BCS transition temperature and isotope exponent at a logarithmic van Hove singularity

A saddle point in a two-dimensional band makes the density of states diverge logarithmically. This is a van Hove singularity. When the Fermi level sits on it and the coupling is weak, the exponent in the formula for the superconducting transition temperature Tc varies as the inverse square root of the coupling. Tc also depends more weakly on the ion mass than it does for a constant density of states. Problems 1 to 5 derive these results. Problems 6 to 9 apply them to a model two-dimensional channel on a square lattice.

Premises and conventions

The electron energy ξ is measured from the chemical potential, which is held at the singularity. The density of states N(ξ) is counted per lattice site and per spin direction, so its integral over the band is 1.

Electrons form pairs of opposite momentum and opposite spin. A pair scatters from one state to another with the constant attractive amplitude −V divided by the number of sites, provided both states lie in the window |ξ| < Ec. Outside the window the amplitude is zero. The cutoff Ec = ħωc is a phonon energy. The pairing is treated in Bardeen-Cooper-Schrieffer (BCS) mean-field theory, and Tc means the temperature at which the mean-field gap Δ goes to zero.

Inside the window the density of states is

N(ξ) = N₀ ln(D/|ξ|), with D > Ec.   (1)

N₀ sets the strength of the singularity and D is the energy scale of the logarithm. Two abbreviations are used throughout:

λ = V N₀,   ℓ = ln(D/Ec) > 0.

The cutoff varies with the ion mass M as M^(−1/2), like the frequency of a harmonic oscillator. V, N₀ and D are taken to be independent of M. The isotope exponent is then

α = −d ln Tc/d ln M = (1/2) d ln Tc/d ln Ec.

Problem 1. The condition for Tc

With E = √(ξ² + Δ²) and Boltzmann's constant kB, the BCS gap equation for this interaction is

1 = V ∫ N(ξ) tanh(E/2kBT)/(2E) dξ, from −Ec to Ec.

Reduce it to a condition for Tc and show that the condition has one solution for each λ > 0.

Solution. At Tc the gap vanishes, so E = |ξ|. The factor that multiplies N(ξ) is even in ξ. Folding the negative energies onto the positive ones gives

1/V = ∫ Ns(ξ) tanh(ξ/2kBTc) dξ/ξ, from 0 to Ec,   (2)

where Ns(ξ) = [N(ξ) + N(−ξ)]/2 is the even part of the density of states. Inserting (1) gives

1/λ = F(Tc),
F(T) = ∫ ln(D/ξ) tanh(ξ/2kBT) dξ/ξ, from 0 to Ec.   (3)

At any T > 0 the integral converges, because tanh(ξ/2kBT)/ξ is finite at ξ = 0 and a logarithm is integrable. The integrand is positive and decreases as T rises. F tends to zero at high temperature. It grows without bound as T → 0, since ln(D/ξ)/ξ is not integrable at zero. F therefore passes through the value 1/λ once.

Problem 2. Tc to logarithmic accuracy

The hyperbolic tangent rises from 0 to 1 over an energy of order kBT. Replace it by a step, 0 below ξ = kBT and 1 above, and solve (3). This replacement is what "logarithmic accuracy" means here. Call the resulting temperature T₀ and compare it with the result for a constant density of states.

Solution. The function ln(D/ξ)/ξ is the derivative of −(1/2) ln²(D/ξ). Integrating it from kBT₀ to Ec turns (3) into

2/λ = ln²(D/kBT₀) − ℓ².   (4)

The step has to lie inside the window, so kBT₀ < Ec < D, and the positive root applies:

kBT₀ = D exp(−L₀),   L₀ = √(2/λ + ℓ²).   (5)

Since L₀ > ℓ, this solution does satisfy kBT₀ < Ec.

For comparison, take a constant density of states equal to the value of (1) at the edge of the window, N(Ec) = N₀ℓ. The same step turns (2) into 1/(λℓ) = ln(Ec/kBT), so that kBT = Ec exp[−1/(λℓ)]. Equation (5) can be put in a similar form:

kBT₀ = Ec exp[−(L₀ − ℓ)],   L₀ − ℓ = 2/[λ(L₀ + ℓ)].

Because L₀ + ℓ > 2ℓ, the exponent L₀ − ℓ is smaller than 1/(λℓ). The extra states near ξ = 0 raise the transition temperature. If D grows without bound at fixed λℓ, then L₀ − ℓ tends to 1/(λℓ), and the constant-density result is recovered.

In the weak-coupling limit, λ → 0 at fixed ℓ, the difference L₀ − √(2/λ) tends to zero. Then

kBT₀ ≈ D exp[−√(2/λ)].

The exponent grows as 1/√V, in place of the 1/V of a constant density of states, and the cutoff has dropped out.

Problem 3. The isotope exponent

Find the isotope exponent α₀ that follows from (5), and express it through the density of states.

Solution. The cutoff enters (5) through ℓ, with dℓ/d ln Ec = −1. From L₀² = 2/λ + ℓ² we have dL₀/dℓ = ℓ/L₀. Since ln T₀ is a constant minus L₀,

d ln T₀/d ln Ec = ℓ/L₀.

Multiplying by 1/2 gives

α₀ = ℓ/(2L₀) = (1/2) ln(D/Ec)/ln(D/kBT₀).   (6)

For a constant density of states the transition temperature is proportional to Ec, and the exponent is 1/2. Here L₀ > ℓ, so α₀ lies between 0 and 1/2. At weak coupling α₀ ≈ ℓ√(λ/8), which tends to zero with λ.

By (1), equation (6) can also be written

α₀ = (1/2) N(Ec)/N(kBT₀).

This form shows where the reduction comes from. A small increase of ln Ec adds to the pairing integral at its upper end, with weight N(Ec). A small increase of ln T removes from it at the lower end, with weight N(kBT₀). The two changes must cancel to keep the integral equal to 1/V. The lower end is closer to the singularity and carries the larger weight, so a smaller relative change of temperature restores the balance.

Problem 4. The prefactor

The step in Problem 2 was placed at kBT by choice. Keep the hyperbolic tangent, and find Tc and α for Ec ≫ kBTc. Bound the term that is dropped.

Solution. Introduce the dimensionless quantities

x = ξ/2kBT,   X = Ec/2kBT,   A = D/2kBT,

for which ln(A/X) = ℓ. In these variables F is the integral of ln(A/x) tanh(x)/x from 0 to X. Integrate by parts, using −(1/2)[ln²(A/x) − ℓ²] as the antiderivative of ln(A/x)/x. The boundary term vanishes at x = X because the bracket does, and at x = 0 because tanh(x) ln²x tends to zero. What remains is

F = (1/2) ∫ sech²(x) [ln²(A/x) − ℓ²] dx, from 0 to X.   (7)

The function sech²(x) has unit area on 0 < x < ∞, so it can serve as a weight for averages, written ⟨...⟩. The mean of ln x is a standard integral:

⟨ln x⟩ = −ln C − ln 2,   C = 2 exp(γ)/π = 1.134,

where γ = 0.5772 is Euler's constant. Numerical integration gives the variance,

σ² = ⟨ln²x⟩ − ⟨ln x⟩² = 1.319.

A mean square is the square of the mean plus the variance. Hence ⟨ln²(A/x)⟩ = L² + σ², with

L = ln A − ⟨ln x⟩ = ln(CD/kBT).

Extend the integral (7) to infinity and subtract the added part R:

F = (L² + σ² − ℓ² − R)/2.   (8)

R is the integral of the same integrand from X to ∞. To bound it, put x = X + z and s = ln(x/X). The bracket in (7) becomes s² − 2ℓs, with 0 ≤ s ≤ z/X. Also sech²(x) < 4 exp(−2X − 2z). Integrating 4 exp(−2X − 2z)(2ℓz/X + z²/X²) over z from 0 to ∞ gives

|R| < (2ℓ/X + 1/X²) exp(−2X).   (9)

For X ≫ 1 this is exponentially small. Drop R and set F = 1/λ in (8):

kBTc = C D exp(−L),   L = √(2/λ + ℓ² − σ²).   (10)

C and σ² are pure numbers, so the differentiation of Problem 3 carries over:

α = ℓ/(2L) = (1/2) ln(D/Ec)/ln(CD/kBTc).   (11)

Since L₀² − L² = σ², the two levels of approximation are related by

Tc/T₀ = C exp[σ²/(L₀ + L)],   α/α₀ = L₀/L.

As λ → 0 the first ratio tends to C and the second to 1. Logarithmic accuracy thus gives the weak-coupling isotope exponent correctly, and it gives Tc up to a constant factor.

For the constant density of states N₀ℓ, integration by parts shows that the integral of tanh(x)/x from 0 to X approaches ln X − ⟨ln x⟩ = ln(CEc/kBT) at large X. The reference temperature at this level of approximation is therefore

kBTflat = C Ec exp[−1/(λℓ)].   (12)

Problem 5. The reduction of α at any coupling

Show directly from (3) that α < 1/2, without assuming Ec ≫ kBTc.

Solution. Differentiate F with respect to its upper limit, and then with respect to the temperature under the integral sign:

∂F/∂ ln Ec = ℓ tanh X,
∂F/∂ ln T = −J,
J = ∫ ln(A/x) sech²(x) dx, from 0 to X.   (13)

Along the solution F stays equal to 1/λ, so ℓ tanh X d ln Ec = J d ln Tc. With X and J evaluated at Tc,

α = (1/2) (ℓ/J) tanh X.   (14)

For x < X we have ln(A/x) > ℓ, and the integral of sech²(x) from 0 to X is tanh X. It follows that J > ℓ tanh X, and so 0 < α < 1/2 for every λ > 0. For large X, tanh X approaches 1 and J approaches L, which returns (11).

Problem 6. The saddle filling of the t-t′ band

Model a two-dimensional channel as a square lattice with one orbital per site. The hopping matrix element is −t between nearest neighbours and +t′ between diagonal neighbours, with t > 0 and 0 ≤ t′ < t/2. With wave numbers in units of the inverse lattice constant, the band is

ε(k) = −2t(cos kx + cos ky) + 4t′ cos kx cos ky.

Locate the saddle points. Find the number n of electrons per site that puts the Fermi level on them at zero temperature.

Solution. The gradient of ε vanishes at (π, 0) and (0, π), where ε = −4t′. Measure the energy from this value and write r = 2t′/t, so that 0 ≤ r < 1:

ξ(k) = 2t[r − cos kx − cos ky + r cos kx cos ky].   (15)

Near (π, 0), with kx = π + δx and ky = δy, expansion to second order gives

ξ ≈ −t(1 − r) δx² + t(1 + r) δy².

The curvatures have opposite signs, so the point is a saddle. The point (0, π) is the same with the axes exchanged. The band runs from −4t(1 − r) at (0, 0) to 4t(1 + r) at (π, π), a total width of 8t.

By symmetry it is enough to consider the quadrant 0 < kx, ky < π, which has area π². Put u = cos kx. Then

ξ = 2t[r − u − (1 − ru) cos ky],

and the states with ξ < 0 are those with cos ky > (r − u)/(1 − ru). On the boundary of this region the half-angle formula gives

tan²(ky/2) = (1 − r)(1 + u)/[(1 + r)(1 − u)].

The Fermi line is therefore ky = 2 arctan[κ cot(kx/2)], with κ = √[(1 − r)/(1 + r)]. Divide the area under this line by π² and multiply by 2 for spin:

n = (4/π²) ∫ arctan[κ cot(kx/2)] dkx, from 0 to π.   (16)

For t′ = 0 the integrand is (π − kx)/2 and n = 1, a half-filled band. For t′ > 0 we have κ < 1, and the saddle filling is below 1.

Problem 7. N₀ and D for the t-t′ band

Calculate the density of states of (15) and identify the two constants in (1).

Solution. N(ξ) is 1/π² times the integral of δ(ξ − ξ(k)) over the quadrant. The integration over ky gives the reciprocal of the slope ∂ξ/∂ky = 2t(1 − ru) sin ky. Write η = ξ/2t. On the contour of energy ξ we have (1 − ru) cos ky = r − u − η, and hence

(1 − ru)² sin²ky = (1 − ru)² − (r − u − η)² = (1 − r²)(1 + u + p)(1 − u − q),

where p = η/(1 − r) and q = η/(1 + r). With |dkx| = du/√(1 − u²),

N(ξ) = [2π²t √(1 − r²)]⁻¹ ∫ du/√[(1 + u)(1 − u)(1 + u + p)(1 − u − q)].

The integral runs over the interval on which all four factors are positive. This is the interval between the middle two of the four roots −1, −1 − p, 1 − q and 1.

Label the roots u₁ < u₂ < u₃ < u₄. The integral is a standard one, equal to (2/√P) K(m), with

P = (u₄ − u₂)(u₃ − u₁),   m = (u₃ − u₂)(u₄ − u₁)/P.

Here K(m) is the complete elliptic integral of the first kind, the integral of 1/√(1 − m sin²θ) over θ from 0 to π/2. For either sign of η the roots give P = 2(2 + p − q) and 1 − m = pq/P. Define g = 1 − r² + rη. Then P = 4g/(1 − r²), and inside the band

N(ξ) = K(m)/(2π²t √g),
m = 1 − ξ²/(16t²g),   g = 1 − r² + rξ/2t.   (17)

As ξ → 0, g tends to 1 − r² and m tends to 1. In this limit K(m) approaches ln[4/√(1 − m)], which equals ln(16t√g/|ξ|). The density of states takes the form (1), with

N₀ = 1/[2π²t √(1 − r²)],   D = 16t √(1 − r²).   (18)

Both saddle points are included, since the integration covered the whole zone. Increasing t′ at fixed t raises N₀ and lowers D, and their product stays at 8/π².

Problem 8. Tc and α of the model channel

Take the following assumed model parameters: t = 0.25 eV, t′ = 0.05 eV, V = 0.2 eV, Ec = 40 meV and a lattice constant a = 0.4 nm. All the numbers below are results of this model.

(a) Find the saddle filling and the constants of the singularity.
(b) Find Tc and α, and compare with a constant density of states.
(c) Find how much Tc changes when the full density of states (17) replaces the logarithm (1).

Solution. (a) Here r = 0.40. Equation (16) gives n = 0.830 electrons per site, which is a sheet density n/a² = 5.19 × 10¹⁴ cm⁻². The band bottom lies 600 meV below the saddle energy, so the pairing window is inside the band. Equation (18) gives

N₀ = 0.221 eV⁻¹,   D = 3.67 eV,

and from these λ = 0.0442 and ℓ = 4.52. D exceeds the band width of 2.0 eV. It is the scale inside the logarithm, and (1) is used for |ξ| < Ec alone.

(b) To logarithmic accuracy, (5) and (6) give

L₀ = 8.10,   T₀ = 12.9 K,   α₀ = 0.279.

With the prefactor included, (10) and (11) give

L = 8.02,   Tc = 15.9 K,   α = 0.282.

At this temperature X = 14.6, and (9) bounds the dropped term by 1.2 × 10⁻¹³, to be compared with 2/λ = 45.2. Solving (3) by numerical integration and root finding gives Tc = 15.9 K, and (14) gives α = 0.282. Both agree with the closed forms to the figures shown.

The step approximation underestimates Tc by a factor of 1.23, while α/α₀ is 1.01.

For the constant density of states N₀ℓ, equation (12) gives Tflat = 3.53 K with α = 1/2. The singularity raises the transition temperature by a factor of 4.5 over this reference.

The gain from the singularity grows as the attraction weakens, because Tflat falls much faster than Tc, while T₀ stays below Tc by a nearly constant factor. The figure shows the three temperatures from (5), (10) and (12) against V on a logarithmic temperature scale, with t = 0.25 eV, t′ = 0.05 eV and Ec = 40 meV held fixed. The vertical line marks the value V = 0.2 eV used above.

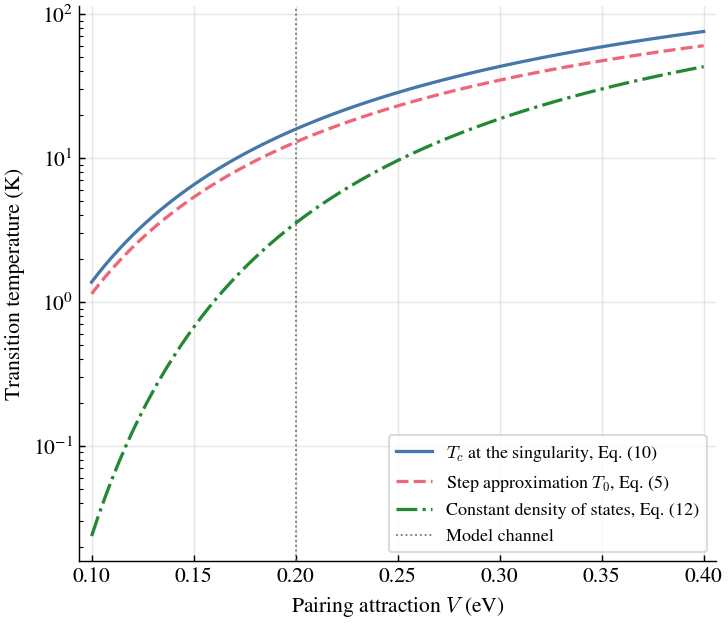

(c) By (2), using the full density of states adds to F the amount

δF = ∫ [Ns(ξ)/N₀ − ln(D/ξ)] tanh(ξ/2kBTc) dξ/ξ, from 0 to Ec,

with Ns the even part of (17). The part of (17) that is odd in ξ cancels. Numerical integration gives δF = 0.0019.

The sum F + δF must equal 1/λ. By (13), the resulting shift to first order is δTc/Tc = δF/J. With J = 8.02 this is 2.4 × 10⁻⁴, less than one part in a thousand. For these parameters the two constants N₀ and D fix Tc to that accuracy.

Problem 9. Changing the ion mass and the band

For the channel of Problem 8:

(a) Find the change of Tc when the ion mass is multiplied by 1.125.
(b) Repeat the calculation of Tc and α at the original mass for t′ = 0 and for an assumed t′ = 0.075 eV. Keep t, V and Ec fixed, and move the filling to the saddle each time.

Solution. (a) The cutoff falls to 37.7 meV, and ℓ rises to 4.58. Equation (10) then gives Tc = 15.34 K, against 15.86 K before. The drop is 3.3 percent. With a constant density of states, Tc would follow the cutoff and drop by 5.7 percent.

(b) For each t′, equation (16) gives the filling, (18) gives N₀ and D, and (10) and (11) give Tc and α:

t′ (eV) | n | λ | D (eV) | Tc (K) | α
0 | 1 | 0.0405 | 4 | 12.8 | 0.277
0.05 | 0.830 | 0.0442 | 3.67 | 15.9 | 0.282
0.075 | 0.726 | 0.0507 | 3.20 | 21.6 | 0.289

Down the table the saddle filling falls and the coupling λ grows. The growth of λ outweighs the fall of D, and Tc rises by a factor of 1.69 from the first row to the last. Over the same range the isotope exponent moves from 0.277 to 0.289, below 1/2 in each case, as Problem 5 requires.